\section*{Surface scattering with an octahedral Fermi surface}

A metal can conduct equally well in every bulk direction and still form films whose resistivity depends on the surface orientation and on the current direction. The six problems below derive this for a Fermi surface with eight flat faces and end with a molybdenum (111) film treated in the same model.

\subsection*{Model and conventions}

The Fermi surface is the regular octahedron $|k_x|+|k_y|+|k_z|=k_0$, with total area $A$. Its eight faces have equal areas and the outward unit normals
\begin{equation}
\mathbf u=\frac{1}{\sqrt3}(s_1,s_2,s_3),\qquad s_i=\pm1 .
\end{equation}
The carriers are degenerate electrons of charge $-e$, with $e>0$. On each face the velocity is $v\mathbf u$, with one speed $v$ for all faces. Bulk scattering has one relaxation time $\tau$ and restores equilibrium, so the mean free path is $L=v\tau$. Angle brackets denote an average over the area of the octahedron.

The film fills $0<z<d$. Its normal is the unit vector $\mathbf n$, and the field $E$ points along the in-plane unit vector $\mathbf t$. We write $u_n=\mathbf u\cdot\mathbf n$ and $u_t=\mathbf u\cdot\mathbf t$. Both surfaces scatter alike. The direction $\mathbf t$ is perpendicular to a mirror plane of the octahedron. Reflection $\mathbf t\to-\mathbf t$ then leaves the film unchanged and reverses the field. The response therefore contains no net charge and no net flow into a surface, and the current is parallel to the field.

The distribution function is written as $f=f_0-(\partial f_0/\partial\varepsilon)\,\phi$, where $f_0$ is the equilibrium function and $\phi$ is an energy that measures the deviation from it.

\subsection*{Problem 1: the bulk conductivity}

Show that the bulk conductivity is isotropic, and find its value.

\textbf{Solution.} In a uniform field $\mathbf E$ the linearised Boltzmann equation gives $\phi_b=-e\tau v\,\mathbf u\cdot\mathbf E$. For degenerate carriers the current is an integral over the Fermi surface, and two spin states per wavevector give
\begin{equation}
j_i=-\frac{eA}{4\pi^3\hbar}\langle u_i\phi\rangle .
\end{equation}
Inserting $\phi_b$ yields
\begin{equation}
\sigma_{ij}=\frac{e^2LA}{4\pi^3\hbar}\langle u_iu_j\rangle .
\end{equation}
For $i=j$ each face contributes $u_i^2=1/3$. For $i\neq j$ the product $s_is_j$ is $+1$ on four faces and $-1$ on the other four, so the average vanishes. Hence
\begin{equation}
\langle u_iu_j\rangle=\frac{\delta_{ij}}{3},\qquad
\sigma_0=\frac{e^2LA}{12\pi^3\hbar}.
\end{equation}
The bulk conductivity is the same in every direction. Any orientation dependence found below comes from the surfaces.

\subsection*{Problem 2: what two surfaces cost}

Find the resistivity excess of a film to first order in $L/d$. Describe each surface by the fraction $p$ of the current-carrying deviation that it retains.

\textbf{Solution.} Inside the film the deviation obeys
\begin{equation}
L u_n\frac{\partial\phi}{\partial z}+\phi=\phi_b,\qquad \phi_b=-eE L u_t .
\end{equation}
Carriers that leave the surface $z=0$ have $u_n>0$. If they start with $\phi=\phi_{\rm out}$, the solution is
\begin{equation}
\phi(z)=\phi_b+(\phi_{\rm out}-\phi_b)\,e^{-z/(Lu_n)} .
\end{equation}
The missing deviation, integrated over depth, is $L|u_n|(\phi_b-\phi_{\rm out})$ when terms of order $e^{-d/L}$ are dropped. To the same order, carriers arriving at a surface have the bulk value $\phi_b$. Carriers with $u_n<0$ leave the surface $z=d$ and give the corresponding expression there. The two surfaces together therefore cover all faces with $u_n\neq0$. Faces with $u_n=0$ keep $\phi=\phi_b$ throughout the film.

The retained fraction is defined by
\begin{equation}
\langle |u_n|u_t\phi_{\rm out}\rangle=p\,\langle |u_n|u_t\phi_b\rangle .
\end{equation}
Since $\phi_b$ is proportional to $u_t$, the thickness-averaged conductivity is
\begin{equation}
\frac{\sigma}{\sigma_0}=1-K(1-p)\frac{L}{d},\qquad
K=\frac{\langle |u_n|u_t^2\rangle}{\langle u_t^2\rangle}
=3\langle |u_n|u_t^2\rangle .
\end{equation}
With $\rho=1/\sigma$ and $\rho_0=1/\sigma_0$, the first-order excess is
\begin{equation}
\frac{\rho}{\rho_0}-1=K(1-p)\frac{L}{d}.
\end{equation}
The factor $K$ contains the shape of the Fermi surface, and $p$ contains the action of the surface. If $\langle|u_n|u_t^2\rangle=0$, the definition of $p$ reads $0=0$. No current carrier then reaches a surface, and the excess is zero without any value of $p$.

\subsection*{Problem 3: the (001) and (110) films}

Evaluate $K$ for a (001) film with current along [100], and for a (110) film with current along [001] and along $[1\bar10]$.

\textbf{Solution.} For the (001) film, $|u_n|=1/\sqrt3$ on every face. This constant leaves the average, so
\begin{equation}
K_{001}=\frac{1}{\sqrt3}.
\end{equation}
The same step works for every in-plane $\mathbf t$, so this $K$ does not depend on the current direction.

For the (110) film,
\begin{equation}
u_n=\frac{s_1+s_2}{\sqrt6}.
\end{equation}
Four faces have $s_1=s_2$ and $|u_n|=2/\sqrt6$. The other four have $u_n=0$ and run parallel to the surfaces. With current along [001], every face has $u_t^2=1/3$, and
\begin{equation}
K_{110}^{[001]}=\frac12\cdot\frac{2}{\sqrt6}=\frac{1}{\sqrt6}.
\end{equation}
With current along $[1\bar10]$, $u_t=(s_1-s_2)/\sqrt6$. This differs from zero on the four faces with $s_1\neq s_2$, which are the faces with $u_n=0$. Therefore
\begin{equation}
K_{110}^{[1\bar10]}=0 .
\end{equation}
The carriers of this current never meet a surface. One film thus has two different resistivities in its plane when $p<1$ for current along [001], although its bulk conductivity is isotropic.

\subsection*{Problem 4: the (111) film}

Evaluate $K$ for a (111) film.

\textbf{Solution.} Here
\begin{equation}
u_n=\frac{s_1+s_2+s_3}{3}.
\end{equation}
The two faces with $s_1=s_2=s_3$ have $|u_n|=1$. Their velocity is perpendicular to the film, so $u_t=0$ and they carry no in-plane current. The other six faces have $|u_n|=1/3$. The whole in-plane current is carried by faces with this one value, and
\begin{equation}
K_{111}=\frac13 .
\end{equation}
The argument holds for every in-plane $\mathbf t$. At equal $p$, $L$ and $d$, with $p<1$, the (111) film has a smaller excess than the (001) film because its current carriers approach the surfaces at a flatter angle.

\subsection*{Problem 5: what a smooth surface retains}

Let a share $s$ of the arriving carriers be reflected with the in-plane wavevector conserved. Let the remainder leave with $\phi=0$. Find $p$ for the surfaces above.

\textbf{Solution.} The planes (001) and (110) are mirror planes of the octahedron. Reflection with conserved in-plane wavevector takes a carrier to the mirrored point of the Fermi surface, where $u_t$ is unchanged. The reflected share retains its whole current, so
\begin{equation}
p_{001}=s,\qquad p_{110}^{[001]}=s .
\end{equation}

The plane (111) is not a mirror plane of the octahedron. Take a carrier leaving the surface $z=0$ on the face $(1,1,\bar1)$, at
\begin{equation}
\mathbf k=k_0(\alpha,\beta,-\gamma),\qquad \alpha+\beta+\gamma=1,
\end{equation}
with non-negative $\alpha,\beta,\gamma$. Before reflection it was at $\mathbf k-k_0\eta(1,1,1)$ with $\eta>0$, again on the Fermi surface:
\begin{equation}
|\alpha-\eta|+|\beta-\eta|+\gamma+\eta=1 .
\end{equation}
There are three cases.
\begin{itemize}
\item For $\alpha>2\beta$, $\eta=2\beta$, and the carrier came from the face $(1,\bar1,\bar1)$.
\item For $\beta>2\alpha$, $\eta=2\alpha$, and it came from the face $(\bar1,1,\bar1)$.
\item Otherwise $\eta=2(\alpha+\beta)/3$, and it came from the face $(\bar1,\bar1,\bar1)$.
\end{itemize}
The lines $\alpha=2\beta$ and $\beta=2\alpha$ start at the corner $\gamma=1$ of the triangular face and cut the opposite edge into three equal parts. Each case therefore covers one third of the face.

Next compare the in-plane velocities $\mathbf u_\parallel=\mathbf u-u_n\mathbf n$. For the leaving face and the first source face,
\begin{equation}
\mathbf u_\parallel^{\rm out}=\frac{(2,2,-4)}{3\sqrt3},\qquad
\mathbf u_\parallel^{\rm in}=\frac{(4,-2,-2)}{3\sqrt3}.
\end{equation}
Their scalar product is $4/9$, while $|\mathbf u_\parallel^{\rm out}|^2=8/9$. The ratio is $1/2$. The second source face gives the same ratio by exchange of $x$ and $y$. The third has no in-plane velocity and gives zero.

The threefold axis makes the retained fraction along any $\mathbf t$ equal to the ratio of the averaged scalar products. It also makes the three leaving faces with in-plane velocity equivalent, and inversion carries the result to the surface $z=d$. Hence
\begin{equation}
p_{111}=s\left(\frac13\cdot\frac12+\frac13\cdot\frac12+\frac13\cdot0\right)=\frac{s}{3}.
\end{equation}
Even at $s=1$ the (111) surfaces remove current, because reflection moves carriers to faces with other in-plane velocities. The excess is then $\frac29L/d$, while it vanishes for the (001) film.

\subsection*{Problem 6: a molybdenum (111) film in the faceted model}

A molybdenum film with (111) surfaces is 100 nm thick. Represent it by the octahedral model, with an assumed mean free path of 12 nm and an assumed wavevector-conserving share $s=0.3$ at both surfaces. Find the resistivity excess, and compare it with the other orientations at the same parameters.

\textbf{Solution.} The octahedral shape is itself an assumption, so the numbers belong to the model and are not measured properties of molybdenum. Problems 2, 4 and 5 combine to
\begin{equation}
\left(\frac{\rho}{\rho_0}-1\right)_{111}
=\frac{L}{3d}\left(1-\frac{s}{3}\right).
\end{equation}
The retained fraction is $p_{111}=0.100$, and the first-order excess is 3.60\%. Inverting the conductivity ratio of Problem 2 without expanding it gives 3.73\%. The dropped exponential $e^{-d/L}$ is 0.0240\%.

The first-order results for all four cases are:

\begin{center}
\begin{tabular}{llll}
Film & Current & Excess & Value (\%)\\
\hline
(001) & any in-plane & $(1-s)L/(\sqrt3\,d)$ & 4.85\\
(111) & any in-plane & $(1-s/3)L/(3d)$ & 3.60\\
(110) & $[001]$ & $(1-s)L/(\sqrt6\,d)$ & 3.43\\
(110) & $[1\bar10]$ & $0$ & 0
\end{tabular}
\end{center}

At these parameters the (111) film has a smaller excess than the (001) film. The order depends on the smoothness of the surfaces. Setting the two excesses equal gives
\begin{equation}
\frac{1-s_*}{\sqrt3}=\frac13\left(1-\frac{s_*}{3}\right)
\quad\Rightarrow\quad
s_*=\frac{\sqrt3-1}{\sqrt3-\frac13},
\end{equation}
which is 0.523. Below this share the (111) film has the smaller excess, and above it the (001) film does. In terms of the retained fraction $p$ of each surface, the whole chain is
\begin{equation}
\frac{\rho}{\rho_0}-1=(1-p)\frac{L}{d}\times
\begin{cases}
1/\sqrt3 & (001),\\
1/3 & (111),\\
1/\sqrt6 & (110),\ \mathbf t\parallel[001],
\end{cases}
\end{equation}
with zero excess for the (110) film when $\mathbf t\parallel[1\bar10]$.

The (111) line falls least steeply with $s$ and is the only one of the three that stays above zero at $s=1$. The plot shows the first-order excess against the share $s$ for the (001) film, the (111) film and the (110) film with current along [001], at fixed $L=12$ nm and $d=100$ nm. The vertical line marks $s_*$, where the (111) and (001) lines cross.

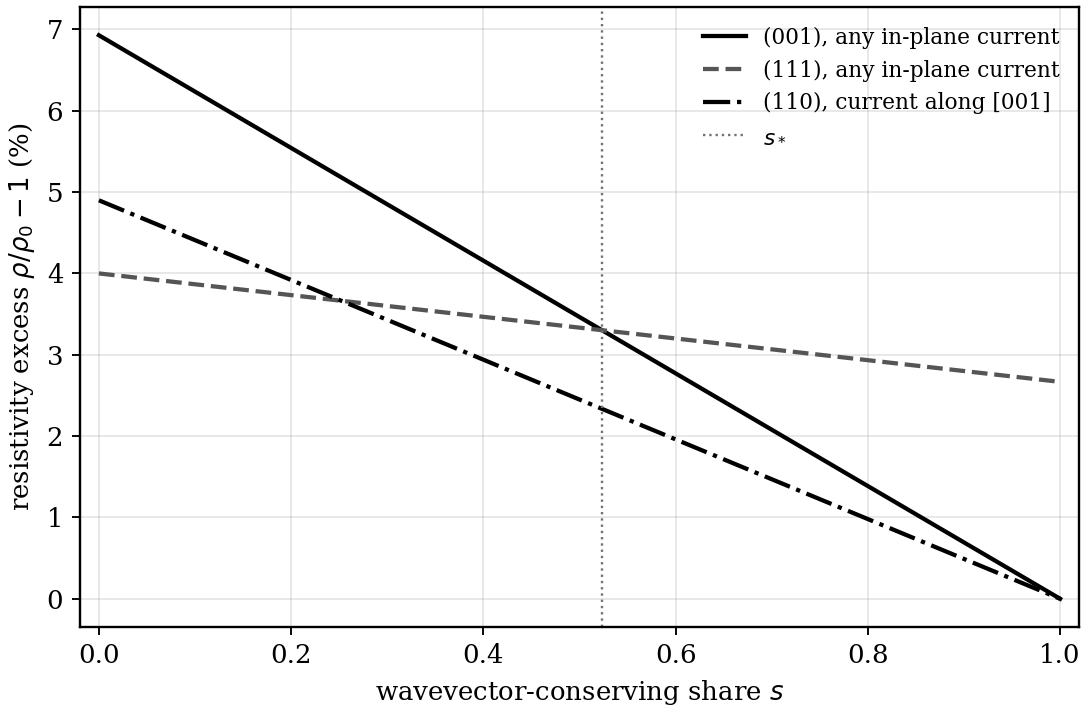

